# Pitch doubling and space imbalance in dual-tone development

A sinusoidal image of period $p$ can leave two resist lines per period if one developer removes the most exposed resist and another removes the least exposed resist. With the thresholds derived below, lines and spaces all have width $p/4$. A small fractional dose error $q$ then has two first-order effects:

- each line changes width by $-pq/\pi$, whatever the image contrast $C$;
- the two spaces in a period differ by $2\sqrt2\,pq/(\pi C)$.

"Pitch doubling" here means that the number of lines per unit length doubles, so the period of the pattern halves from $p$ to $p/2$.

## Premises and conventions

1. **Image.** The dose varies along one coordinate $x$. In units of its nominal spatial mean it is
$$I(x)=1+C\cos\frac{2\pi x}{p},\qquad 0<C\le 1 .$$
The maximum is $1+C$ and the minimum is $1-C$, so $C$ is the contrast $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

2. **Dose error.** The delivered dose is $D(x)=(1+q)\,I(x)$ with $1+q>0$. Positive $q$ means overdose. The error is the same at every $x$ and leaves $p$ and $C$ unchanged.

3. **Development.** The positive-tone step removes resist where $D>T_+$. The negative-tone step removes resist where $D<T_-$. Both thresholds are sharp, depend on the local dose alone, and stay fixed when the dose changes. Resist remains where
$$T_-\le D(x)\le T_+ .$$

4. **Names.** The space around an image maximum is the *bright space*, of width $s_b$. The space around an image minimum is the *dark space*, of width $s_d$. A remaining line has width $w$.

It is convenient to use the phase $\theta=2\pi x/p$. A phase interval $\Delta\theta$ corresponds to a length $p\,\Delta\theta/(2\pi)$.

## Step 1: find the thresholds

Start with $q=0$. Let the dose fall to $T_+$ at phase $\theta_b$ and to $T_-$ at phase $\theta_d$, with $0<\theta_b<\theta_d<\pi$. The cosine decreases strictly from $0$ to $\pi$, so each threshold is crossed once in this half period.

The bright space runs from $-\theta_b$ to $\theta_b$. The dark space runs from $\theta_d$ to $2\pi-\theta_d$. One line lies between $\theta_b$ and $\theta_d$, and its mirror image lies between $2\pi-\theta_d$ and $2\pi-\theta_b$. Converting phase to length gives

$$s_b=\frac{p}{\pi}\,\theta_b,\qquad s_d=\frac{p}{\pi}\,(\pi-\theta_d),\qquad w=\frac{p}{2\pi}\,(\theta_d-\theta_b).$$

These widths fill the period, as they must: $2w+s_b+s_d=p$.

Now require all four features to have equal width.

- $s_b=s_d$ gives $\theta_d=\pi-\theta_b$.
- $s_b=w$ gives $2\theta_b=\theta_d-\theta_b$, hence $\theta_d=3\theta_b$.

Together these give $\theta_b=\pi/4$ and $\theta_d=3\pi/4$. Since $\cos(\pi/4)=1/\sqrt2$ and $\cos(3\pi/4)=-1/\sqrt2$, the thresholds are

$$T_+=1+\frac{C}{\sqrt2},\qquad T_-=1-\frac{C}{\sqrt2}.$$

## Step 2: confirm the halved period

With these thresholds the lines occupy

$$\frac p8\le x\le\frac{3p}8\qquad\text{and}\qquad \frac{5p}8\le x\le\frac{7p}8 .$$

Each has width $p/4$. Moving the first line by $p/2$ places it on the second, and moving the second by $p/2$ places it on the first line of the next period. The pattern therefore has period $p/2$.

The same conclusion follows from the image itself. A shift by $p/2$ changes the sign of the cosine, so it turns $I-1$ into $-(I-1)$. The retained doses form a band centred on 1, and this sign change maps the band onto itself.

## Step 3: locate the edges after a dose error

The thresholds stay at the values from Step 1, while the dose is multiplied by $1+q$. The edges now satisfy

$$(1+q)(1+C\cos\theta_b)=1+\frac{C}{\sqrt2},\qquad (1+q)(1+C\cos\theta_d)=1-\frac{C}{\sqrt2}.$$

Divide by $1+q$, subtract 1 and divide by $C$:

$$\cos\theta_b=\frac{1/\sqrt2-q/C}{1+q},\qquad \cos\theta_d=-\,\frac{1/\sqrt2+q/C}{1+q}. \tag{1}$$

Both edges exist between $0$ and $\pi$ if $\cos\theta_b<1$ and $\cos\theta_d>-1$. The remaining bounds follow from these two, because $\cos\theta_b-\cos\theta_d=\sqrt2/(1+q)$ is positive. Inserting (1), the conditions become

$$-q\left(\frac1C+1\right)<1-\frac1{\sqrt2},\qquad q\left(\frac1C-1\right)<1-\frac1{\sqrt2}. \tag{2}$$

Within this range, the width formulas of Step 1 still apply, with the new phases from (1). Two facts follow before any approximation is made.

**The two lines remain equal.** The dose satisfies $D(-x)=D(x)$. Reflection about an image maximum exchanges the two lines beside it, so their widths agree.

**The two spaces become unequal for every nonzero $q$ in this range.** Equality $s_b=s_d$ requires $\theta_b=\pi-\theta_d$, or $\cos\theta_b=-\cos\theta_d$. By (1), this means $1/\sqrt2-q/C=1/\sqrt2+q/C$, which gives $q=0$. A dose error thus restores the original period $p$, even though the lines remain equal.

## Step 4: expand to first order

Let a prime denote a derivative with respect to $q$. Differentiating the right-hand sides of (1) gives

$$(\cos\theta_b)'=-\frac{1/C+1/\sqrt2}{(1+q)^2},\qquad (\cos\theta_d)'=-\frac{1/C-1/\sqrt2}{(1+q)^2}. \tag{3}$$

The chain rule gives $(\cos\theta)'=-\sin\theta\;\theta'$. At $q=0$ both edges have $\sin\theta=1/\sqrt2$. Dividing by $-1/\sqrt2$ therefore gives the edge velocities in phase,

$$\theta_b'=\frac{\sqrt2}{C}+1\equiv r_b,\qquad \theta_d'=\frac{\sqrt2}{C}-1\equiv r_d. \tag{4}$$

Since $C\le1$, both are positive. Under overdose both edges of this line move away from the image maximum, and the edge beside the bright space moves farther.

### Line width

The change in line width depends on the difference of the two velocities:

$$\delta w=\frac{p}{2\pi}(r_d-r_b)\,q=\frac{p}{2\pi}(-2)\,q,$$

$$\boxed{\;\delta w=-\frac{p\,q}{\pi}\;}$$

### Space widths

The bright space grows with $\theta_b$, while the dark space shrinks as $\theta_d$ grows:

$$\delta s_b=\frac{pq}{\pi}\left(\frac{\sqrt2}{C}+1\right),\qquad \delta s_d=-\frac{pq}{\pi}\left(\frac{\sqrt2}{C}-1\right).$$

Both spaces started at $p/4$, so their difference is $\delta s_b-\delta s_d$. The terms without $C$ cancel:

$$\boxed{\;s_b-s_d=\frac{2\sqrt2\,p\,q}{\pi C}\;}$$

The changes also conserve the period: $2\,\delta w+\delta s_b+\delta s_d=0$.

## Step 5: see why contrast enters one result and not the other

In real space, an edge at fixed threshold $T$ obeys $(1+q)I(x)=T$. Differentiation at $q=0$ gives $T+I'(x)\,dx/dq=0$, where $I'=dI/dx$. The edge displacement is therefore

$$\delta x=-\frac{T}{I'(x)}\,q .$$

At $x=p/8$ and at $x=3p/8$ the image has the same slope,

$$I'=-\frac{2\pi C}{p}\cdot\frac1{\sqrt2}=-\frac{\sqrt2\,\pi C}{p}.$$

The displacements of the two edges are consequently

$$\delta x_b=\frac{p\,q}{\sqrt2\,\pi C}\,T_+,\qquad \delta x_d=\frac{p\,q}{\sqrt2\,\pi C}\,T_- .$$

**Width depends on the difference of thresholds.** Here $T_--T_+=-\sqrt2\,C$. This factor $C$ cancels the $C$ from the slope and leaves $-pq/\pi$.

**Position depends on the sum of thresholds.** Here $T_++T_-=2$, which contains no $C$. The line centre moves by

$$\delta x_c=\frac{\delta x_b+\delta x_d}{2}=\frac{p\,q}{\sqrt2\,\pi C}, \tag{5}$$

so the factor $1/C$ remains.

The mirror line moves by the same distance in the opposite direction. Under overdose, the two lines beside an image maximum move apart. Their centre-to-centre distance increases by $2\,\delta x_c$, and the next centre-to-centre distance decreases by $2\,\delta x_c$. The two distances differ by $4\,\delta x_c=2\sqrt2\,pq/(\pi C)$, the same amount as the spaces.

For nonzero $q$, dividing the two boxed results gives

$$\frac{s_b-s_d}{\delta w}=-\frac{2\sqrt2}{C}.$$

Because $C\le1$, the space difference is at least $2\sqrt2$ times as large as the line-width change, to first order.

Step 5 is illustrated here by the line-width change $w-p/4$ and the space difference $s_b-s_d$, both from equations (1) without expansion, plotted against the dose error for $p=$ 240 nm and the contrasts $C=$ 0.7 and $C=1$. The two line-width curves nearly coincide, whereas the space difference is steeper at the lower contrast.

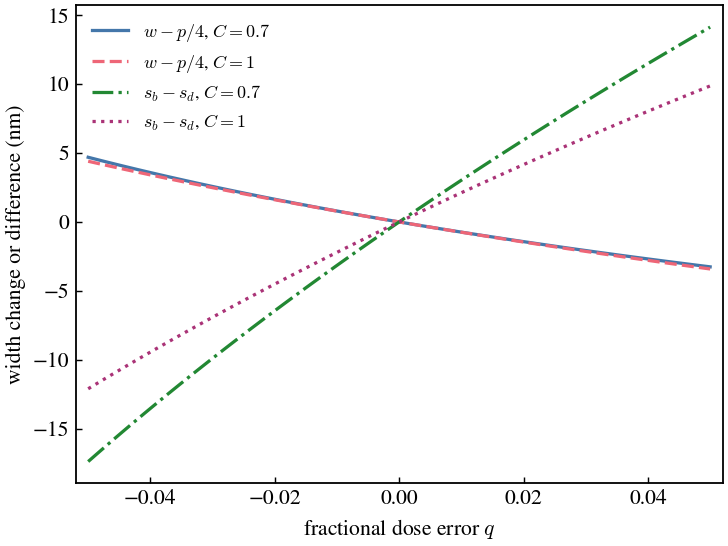

## Step 6: obtain the second-order terms

The second derivatives show where contrast enters the line width. Differentiating $(\cos\theta)'=-\sin\theta\,\theta'$ once more gives

$$(\cos\theta)''=-\cos\theta\,(\theta')^2-\sin\theta\,\theta'',$$

and hence

$$\theta''=-\frac{(\cos\theta)''+\cos\theta\,(\theta')^2}{\sin\theta}.$$

From (3) and (4), at $q=0$,

$$(\cos\theta_b)''=2\left(\frac1C+\frac1{\sqrt2}\right)=\sqrt2\,r_b,\qquad (\cos\theta_d)''=2\left(\frac1C-\frac1{\sqrt2}\right)=\sqrt2\,r_d .$$

Insert $\cos\theta_b=1/\sqrt2$, $\cos\theta_d=-1/\sqrt2$ and $\sin\theta=1/\sqrt2$ at both edges:

$$\theta_b''=-2r_b-r_b^2,\qquad \theta_d''=-2r_d+r_d^2 .$$

The line width needs their difference. With $r_b-r_d=2$ and $r_b^2+r_d^2=4/C^2+2$,

$$\theta_d''-\theta_b''=2(r_b-r_d)+r_b^2+r_d^2=6+\frac4{C^2}.$$

The space difference is $s_b-s_d=(p/\pi)(\theta_b+\theta_d-\pi)$, so it needs their sum. With $r_b+r_d=2\sqrt2/C$ and $r_b^2-r_d^2=4\sqrt2/C$,

$$\theta_b''+\theta_d''=-2(r_b+r_d)-(r_b^2-r_d^2)=-\frac{8\sqrt2}{C}.$$

A Taylor expansion multiplies these second derivatives by $q^2/2$. At fixed $C$ the results are

$$w=\frac p4-\frac{pq}{\pi}+\frac{pq^2}{2\pi}\left(3+\frac2{C^2}\right)+O(q^3), \tag{6}$$

$$s_b-s_d=\frac{2\sqrt2\,pq}{\pi C}\,(1-2q)+O(q^3). \tag{7}$$

The line-width change is thus independent of contrast at first order, and contrast enters at order $q^2$.

## Numerical illustration: KrF exposure

Take a KrF exposure with image period $p=$ 240 nm, contrast $C=$ 0.7 and fractional dose error $q=$ 0.01. The positive sign makes this an overdose. These are given conditions of the exercise, and the resist follows the threshold premises above.

The thresholds are $T_+=$ 1.49 and $T_-=$ 0.505 in units of the nominal mean dose. At nominal dose every line and space is 60.00 nm wide, and the pattern period is 120.00 nm. The given values satisfy both conditions in (2).

The first-order results are

- line-width change: $-pq/\pi=$ -0.764 nm;
- space difference: $2\sqrt2\,pq/(\pi C)=$ 3.087 nm.

The table compares the first-order widths with those obtained from the edge equations (1) without expansion.

| Quantity | First order (nm) | From equations (1) (nm) |
|---|---:|---:|
| Each line, $w$ | 59.24 | 59.26 |
| Bright space, $s_b$ | 62.31 | 62.25 |
| Dark space, $s_d$ | 59.22 | 59.22 |
| Difference, $s_b-s_d$ | 3.09 | 3.03 |

Including the second-order terms, (6) gives a line-width change of -0.737 nm and (7) gives a space difference of 3.025 nm. The corresponding values from (1) are -0.738 nm and 3.027 nm. To first order, the space difference is 4.04 times the magnitude of the line-width change.